# Radiation flat-band shift: pair generation and thickness scaling

**Geometry and signs.** A planar oxide of thickness $t$ and uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ lies between a gate conductor at $x=0$ and silicon at $x=t$. The gate voltage is counted relative to the silicon. $q>0$ is the elementary charge. $\Delta V$ is the flat-band voltage after exposure minus that before.

**Dose.** $D$ is the energy absorbed per unit mass of oxide; 1 rad = 0.01 J/kg.

**Transport premises.** The gate is positive during exposure, so holes drift towards the silicon and electrons towards the gate.

- A fraction $f_y$ of the generated pairs escapes recombination.
- The escaped electrons leave the oxide without being trapped.
- The escaped holes all reach the silicon side before the measurement. A fraction $f_T$ of them is trapped there; the rest enter the silicon.
- The exposure changes neither the interface-trap charge nor the work-function difference.
- $f_y$ and $f_T$ are constants, except where Problem 6 lets the traps fill.

## Problem 1. Shift caused by a given oxide charge

Radiation adds a charge density $\varrho(x)$ to the oxide. Find $\Delta V$.

**Solution.** Poisson's equation is linear, so the added charge contributes its own potential $\varphi(x)$, and the contributions present before exposure cancel in the difference. At flat band the silicon is neutral and field-free. Any sheet of charge at the interface is counted as lying just inside the oxide. Hence

$$\varphi''=-\frac{\varrho}{\varepsilon},\qquad \varphi(t)=0,\qquad \varphi'(t)=0 .$$

Integrate once from $x$ to $t$:

$$\varphi'(x)=\frac1\varepsilon\int_x^t\varrho(y)\,dy .$$

Integrate again and exchange the order of integration:

$$\varphi(x)=-\frac1\varepsilon\int_x^t (y-x)\,\varrho(y)\,dy .$$

The gate sits at $x=0$, so

$$\boxed{\Delta V=\varphi(0)=-\frac1\varepsilon\int_0^t x\,\varrho(x)\,dx}$$

Each charge is weighted by its distance from the gate. A sheet of $N$ holes per area at $x=t$ gives $\Delta V=-qNt/\varepsilon$. The same sheet at $x=0$ gives zero.

## Problem 2. The pair generation constant

An oxide has mass density $\rho$ and spends on average an energy $E_p$ per electron–hole pair. Find the pair density per unit dose, before recombination. Evaluate it for a model oxide with assumed values $\rho=$ 2.2 g/cm³ and $E_p=$ 17 eV.

**Solution.** A dose $D$ deposits the energy $\rho D$ per unit volume. Division by the energy per pair gives the density $g_0D$ with

$$\boxed{g_0=\frac{\rho}{E_p}}$$

For the model oxide, $g_0=$ 8.08 × 10¹² cm$^{-3}$ rad$^{-1}$.

The constant contains neither the thickness nor the field. The field can enter through $f_y$, which multiplies $g_0$ when escaped holes are counted.

## Problem 3. Penetrating radiation: the quadratic law

The dose is uniform across the oxide.

(a) Find $\Delta V$ when the trapped holes form a sheet at $x=t$.

(b) Find the factor by which the result changes when the same number of trapped holes fills the last width $w\le t$ of the oxide uniformly.

(c) Find the shift if, against the transport premises, the holes stay where they are created and the same total number is trapped.

**Solution (a).** A column of unit area holds $g_0Dt$ generated pairs. Of these, $f_yg_0Dt$ holes arrive at the silicon side, and

$$N=f_yf_T\,g_0D\,t$$

are trapped. Insert this sheet into the result of Problem 1:

$$\boxed{\Delta V=-\frac{q\,g_0D\,f_yf_T\,t^2}{\varepsilon}}$$

One power of $t$ comes from the length over which holes are collected. The other comes from the distance between the trapped sheet and the gate.

**Solution (b).** The density is now $N/w$ for $t-w<x<t$. Its moment is

$$\int_{t-w}^{t}x\,\frac Nw\,dx=N\left(t-\frac w2\right).$$

The shift of part (a) is multiplied by $1-w/(2t)$, which tends to 1 as $w\to0$.

**Solution (c).** The trapped density is $N/t$ everywhere, with the moment $Nt/2$. The shift is half that of part (a). It still scales as $t^2$; the sweep to the silicon supplies a factor of 2, not the exponent.

## Problem 4. Absorbed vacuum-UV light

A fluence $\Phi$ of photons per area enters the oxide at $x=0$ through a transparent gate. The absorption coefficient is $a$, each absorbed photon creates one pair, and no light is reflected at $x=t$. The fractions $f_y$ and $f_T$ are those of this exposure. Find $\Delta V$ and its limits for small and large $at$.

**Solution.** By the Beer–Lambert law the fluence at depth $x$ is $\Phi e^{-ax}$. The generated pair density is the loss of fluence per length, $a\Phi e^{-ax}$. The pairs per area are

$$\int_0^t a\Phi e^{-ax}\,dx=\Phi\left(1-e^{-at}\right).$$

The holes that escape are swept to $x=t$, so the depth at which each was created drops out. With the trapped sheet $N=f_yf_T\Phi(1-e^{-at})$, Problem 1 gives

$$\boxed{\Delta V=-\frac{q\,f_yf_T\,\Phi\left(1-e^{-at}\right)t}{\varepsilon}}$$

Limits:

- $at\gg1$: $\Delta V\to-qf_yf_T\Phi t/\varepsilon$. The number of pairs is fixed by the light, and the distance to the gate leaves one power of $t$.
- $at\ll1$: $1-e^{-at}\to at$ and $\Delta V\to-qf_yf_T\,a\Phi\,t^2/\varepsilon$. This is the law of Problem 3 with the uniform pair density $g_0D$ replaced by $a\Phi$.

Light entering from the silicon side, with the same fluence at the oxide surface, creates the density $a\Phi e^{-a(t-x)}$. Its integral is also $\Phi(1-e^{-at})$, so the shift is the same.

## Problem 5. The exponent between the two laws

Define the local thickness exponent

$$s=\frac{d\ln|\Delta V|}{d\ln t}$$

at fixed exposure, $f_y$ and $f_T$.

(a) Find $s$ for the light of Problem 4 and show that it falls steadily from 2 to 1 as $at$ grows.

(b) Compare oxides of 5, 20 and 145 nm for an assumed $a=$ 10⁶ cm$^{-1}$.

**Solution (a).** With $|\Delta V|\propto t(1-e^{-at})$,

$$s=1+\frac{at\,e^{-at}}{1-e^{-at}}=1+\frac{z}{e^{z}-1},\qquad z=at .$$

The fraction tends to 1 for $z\to0$ and to 0 for $z\to\infty$. Its derivative has the sign of

$$e^z-1-ze^z .$$

This expression vanishes at $z=0$ and has the derivative $-ze^z<0$, so it is negative for $z>0$. The exponent therefore falls steadily.

**Solution (b).** The absorption length $1/a$ is 10.0 nm. Shifts are given relative to the thickest oxide under the same exposure.

| $t$ (nm) | penetrating, relative shift | vacuum UV, relative shift | vacuum UV, $s$ |
|---|---|---|---|
| 5 | 0.00119 | 0.0136 | 1.77 |
| 20 | 0.0190 | 0.119 | 1.31 |
| 145 | 1 | 1 | 1.00 |

Thinning the oxide reduces the shift from penetrating radiation by a larger factor than the shift from this light. The thinnest oxide has a vacuum-UV exponent closer to 2 than to 1; the thickest follows the linear law.

The comparison of part (b) is drawn here for continuous $t$, with each shift relative to that of the 145 nm oxide under the same exposure and with $a=$ 10⁶ cm$^{-1}$ held fixed. On the logarithmic axes the slope is the exponent $s$: it stays at 2 for penetrating radiation, while for vacuum UV it falls from nearly 2 well below the absorption length $1/a$ to 1 well above it.

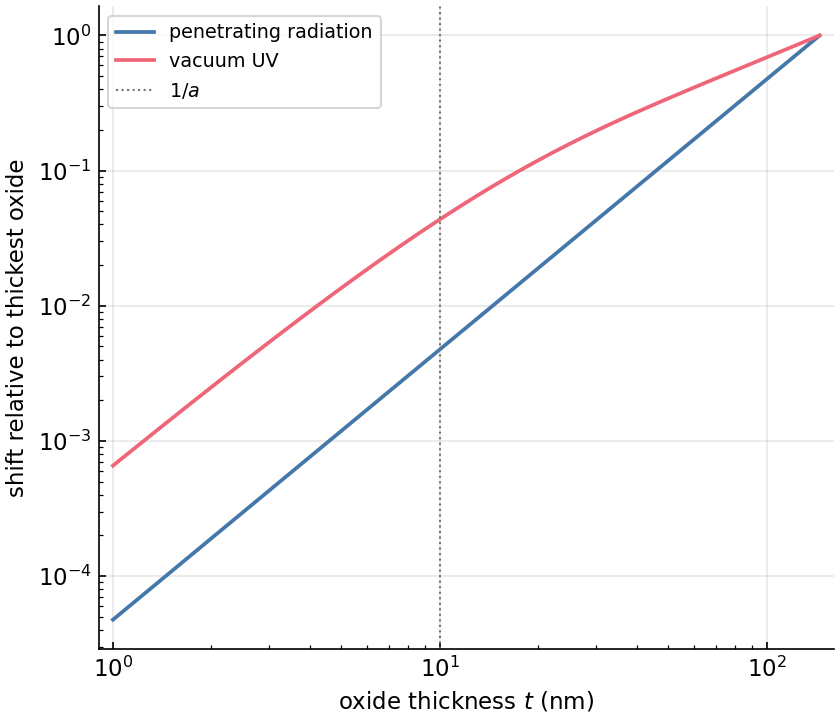

## Problem 6. Filling of the traps

The silicon side holds $N_t$ hole traps per area, all empty at the start. An arriving hole is trapped with probability $f_T(1-N/N_t)$, where $N$ is the number already trapped per area and $f_T$ now denotes the value for empty traps. Trapped holes are neither released nor neutralised.

(a) Find $N$ after a fluence $\eta$ of arriving holes.

(b) Bound the error of the linear law $N=f_T\eta$.

(c) Find the thickness exponent for penetrating radiation when $N_t$ and $f_T$ do not depend on $t$.

**Solution (a).** The balance

$$\frac{dN}{d\eta}=f_T\left(1-\frac N{N_t}\right),\qquad N(0)=0,$$

has the solution

$$N=N_t\left(1-e^{-r}\right)=f_T\eta\,\frac{1-e^{-r}}{r},\qquad r=\frac{f_T\eta}{N_t}.$$

**Solution (b).** Start from $e^{-s'}\le1$ for $s'\ge0$. One integration gives $1-e^{-r}\le r$. A second gives $r-1+e^{-r}\le r^2/2$. Divide by $r$:

$$1-\frac{1-e^{-r}}{r}\le\frac r2 .$$

The linear law overstates $N$, and the shortfall is at most the fraction $r/2$ of the linear value.

**Solution (c).** For penetrating radiation $\eta=f_yg_0Dt$, so $r\propto t$. The shift is

$$\Delta V=-\frac{qN_t\left(1-e^{-r}\right)t}{\varepsilon}.$$

This has the form met in Problem 5 with $at$ replaced by $r$. The exponent is

$$s=1+\frac r{e^r-1}.$$

It is 2 for nearly empty traps and 1 for full ones. When the traps are full, $\Delta V=-qN_tt/\varepsilon$ no longer depends on the dose.

## Problem 7. From electron fluence to dose

Electrons of fluence $F$ cross an oxide at normal incidence along straight paths. Each loses the energy $\rho S$ per unit length, where $S$ is the mass stopping power for ionising loss, taken as constant through the film. Energy carried out by secondary electrons is balanced by energy carried in.

(a) Find the dose and the mean number of pairs per electron.

(b) Evaluate both for $F=$ 10¹² cm$^{-2}$, a kinetic energy of 1 MeV, $t=$ 145 nm, the model oxide of Problem 2 and an assumed $S=$ 1.5 MeV cm²/g.

**Solution (a).** Per unit area the electrons deposit $F\rho St$ in the mass $\rho t$. Hence

$$D=\frac{F\rho St}{\rho t}=FS .$$

The dose does not depend on thickness or density. One electron deposits $\rho St$ and creates on average

$$n_1=\frac{\rho St}{E_p}=g_0St$$

pairs.

**Solution (b).** The dose is $D=$ 2.40 × 10⁴ rad. One electron deposits on average 47.9 eV, a fraction 4.78 × 10⁻⁵ of its kinetic energy, and creates $n_1=$ 2.81 pairs. With constant $S$ the generation is uniform, so the radiation counts as penetrating in the sense of Problem 3.

## Problem 8. A buried oxide under MeV electrons

A buried oxide of 145 nm separates a silicon film from a silicon substrate. It receives the electron exposure of Problem 7. The film contains a neutral region and is grounded. The substrate is taken as a conductor and serves as the gate, so $x$ runs from the substrate up to the film. It is positive during exposure, and the holes drift to the film side. $\Delta V$ is the change in the substrate voltage that gives flat band at the lower face of the film.

Assumed parameters of the model are $\varepsilon_r=$ 3.9, $f_y=$ 0.4, $f_T=$ 0.2, $N_t=$ 5 × 10¹² cm$^{-2}$ and a trap layer of width $w=$ 5 nm.

(a) Find the shift for a sheet of trapped holes at the interface and empty traps.

(b) Include the width of the trap layer and the filling of the traps.

(c) Find the shift of part (a) for an oxide of 5 nm under the same exposure.

(d) A made-up reading gives $\Delta V=$ −1.2 V on the thick oxide. What does it determine, under the premises of part (a)?

**Solution (a).** Step by step:

1. Generated pairs per area: $g_0Dt=$ 2.81 × 10¹² cm$^{-2}$. The same number follows from $Fn_1$.
2. Holes reaching the film side: $\eta=f_yg_0Dt=$ 1.13 × 10¹² cm$^{-2}$.
3. Trapped holes: $N=f_T\eta=$ 2.25 × 10¹¹ cm$^{-2}$.
4. Shift:

$$\Delta V=-\frac{qNt}{\varepsilon}=-\frac{q\,g_0D\,f_yf_T\,t^2}{\varepsilon},$$

which is −1.51 V. Per 1000 rad this is −63.0 mV.

**Solution (b).** The layer width multiplies the shift by $1-w/(2t)=$ 0.983. The filling parameter is $r=f_T\eta/N_t=$ 0.0450, and filling multiplies the shift by $(1-e^{-r})/r=$ 0.978. With the trapped holes uniform over the layer, the two factors multiply, and

$$\Delta V=-\frac{q\,g_0D\,f_yf_T\,t^2}{\varepsilon}\left(1-\frac w{2t}\right)\frac{1-e^{-r}}r$$

gives −1.46 V. Both corrections reduce the magnitude.

**Solution (c).** The dose $FS$ is the same for both thicknesses. With the same $f_y$ and $f_T$ the shift falls by the factor $(t_{\text{thick}}/t_{\text{thin}})^2=$ 841, to −1.80 mV.

**Solution (d).** Solve the boxed law of Problem 3 for the fractions:

$$f_yf_T=-\frac{\varepsilon\,\Delta V}{q\,g_0D\,t^2}.$$

The reading gives $f_yf_T=$ 0.0634. It fixes the product, not $f_y$ and $f_T$ separately. Since neither fraction exceeds 1, the premises also bound the magnitude of any shift at this dose by $q g_0Dt^2/\varepsilon=$ 18.9 V.